By-product redeposition in the H₂ plasma step of TiN growth: response of the removal time

Model

Hydrocarbon ligands cover an area A when the plasma starts. Premises:
• Each ligand leaves the surface at a constant first-order rate k, as one fragment of mass m.
• The gas is well mixed and Maxwellian at temperature T_g, in a volume V pumped at speed S. The residence time is τ = V/S.
• Fragments stick on A alone, with a coverage-independent probability s. The wall flux gives the return rate α = (sA/V)(v/4), with mean speed v = √(8k_B T_g/(πm)).
• A returned fragment counts as a ligand and is removed at the same k.

Counting the returns

Return competes with pumping, so a fragment returns with probability p = ατ/(1 + ατ). A total of n returns has probability (1 − p)pⁿ, with mean

p/(1 − p) = ατ = (sA/S)(v/4).

Each of the n + 1 surface stays averages 1/k. The mean total surface time per ligand is

T = (1 + ατ)/k.

Returns make up the fraction p of T. The n + 1 gas stays average 1/(α + 1/τ) each, giving a mean total gas time τ.

Question

Take a model reactor with assumed values k = 2 s⁻¹, s = 0.01, A = 0.1 m², V = 0.01 m³, S = 0.1 m³/s and T_g = 400 K, and methyl fragments with m = 15 amu. Then α = 18.8 s⁻¹, τ = 0.100 s, p = 0.653 and T = 1.44 s. How does T respond when S, k, A or V alone is doubled?

Reasoning (primes mark new values)

(a) Double S. Returns halve, but the first stay is untouched. T falls by less than half: T′/T = 1 − p/2 = 0.674.

(b) Double k. The number of returns is unchanged and every stay halves: T′/T = 1/2.

(c) Double A. Returns double, but the first stay is untouched. T rises by less than a factor of two: T′/T = 1 + p = 1.65.

(d) Double V. α halves and τ doubles, so T′/T = 1. The mean time to leave the reactor, T + τ, still grows by the original τ.

Calculation

Let θ and g be the surface and gas populations per initial ligand, with θ(0) = 1 and g(0) = 0:

dθ/dt = −kθ + αg,
dg/dt = kθ − (α + 1/τ)g.

The two decay times t₁ > t₂ are the roots of u² − (T + τ)u + τ/k = 0. The initial slope −k fixes the weights:

θ(t) = w exp(−t/t₁) + (1 − w) exp(−t/t₂), w = (t₁ − τ)/(t₁ − t₂).

The surface time is ∫₀^∞ θ dt = wt₁ + (1 − w)t₂. Define the clearing time t_c by θ(t_c) = 0.01 and solve numerically.

Case | ατ | ∫θ dt (s) | T′/T | t_c (s)
Reference | 1.88 | 1.44 | 1 | 6.87
S doubled | 0.939 | 0.970 | 0.674 | 4.55
k doubled | 1.88 | 0.720 | 0.500 | 3.55
A doubled | 3.76 | 2.38 | 1.65 | 11.2
V doubled | 1.88 | 1.44 | 1 | 7.11

Consequences

The integrals reproduce all four predictions. Since p < 1, doubling k shortens T more than doubling S does. Pumping alone cannot bring T below 1/k.

In this model reactor the ratios of clearing times follow T′/T to within 3.5 %. Doubling V lengthens t_c by 3.5 % at unchanged T: the product ατ and k fix the area under θ(t), while its shape also depends on τ.

Solving θ(t_c) = 0.01 amounts to finding where θ(t) crosses the horizontal line in the plot, which shows the reference reactor and the four cases with S, k, A or V alone doubled. After a brief transient each curve is straight on the logarithmic axis, with a slope set by the slow decay time t₁. Doubling k steepens the decay more than doubling S does, doubling A flattens it, and doubling V barely moves the crossing, from 6.87 s to 7.11 s.

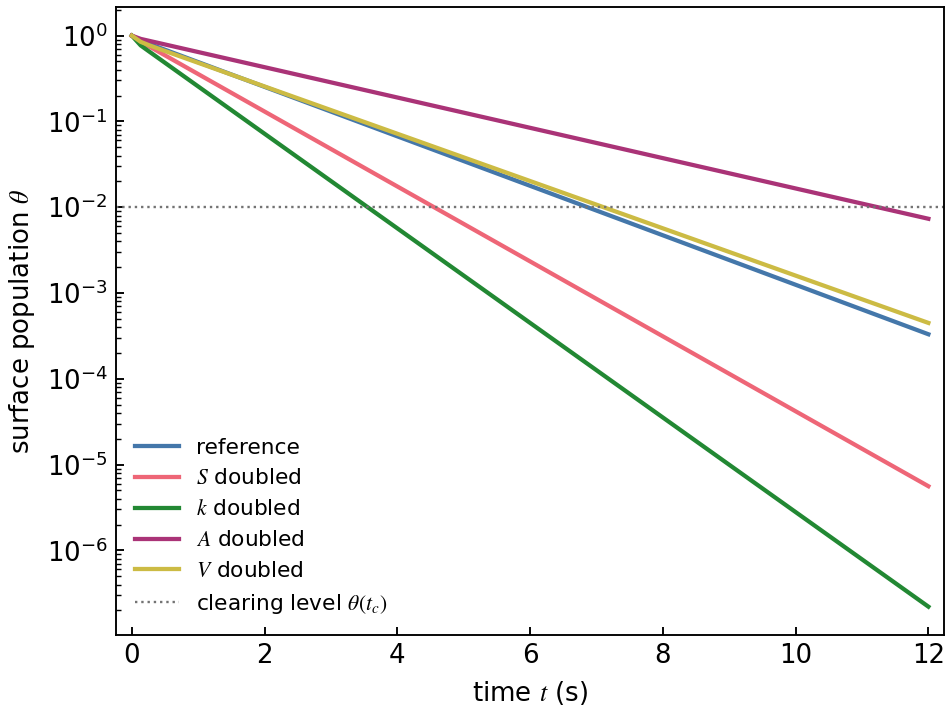

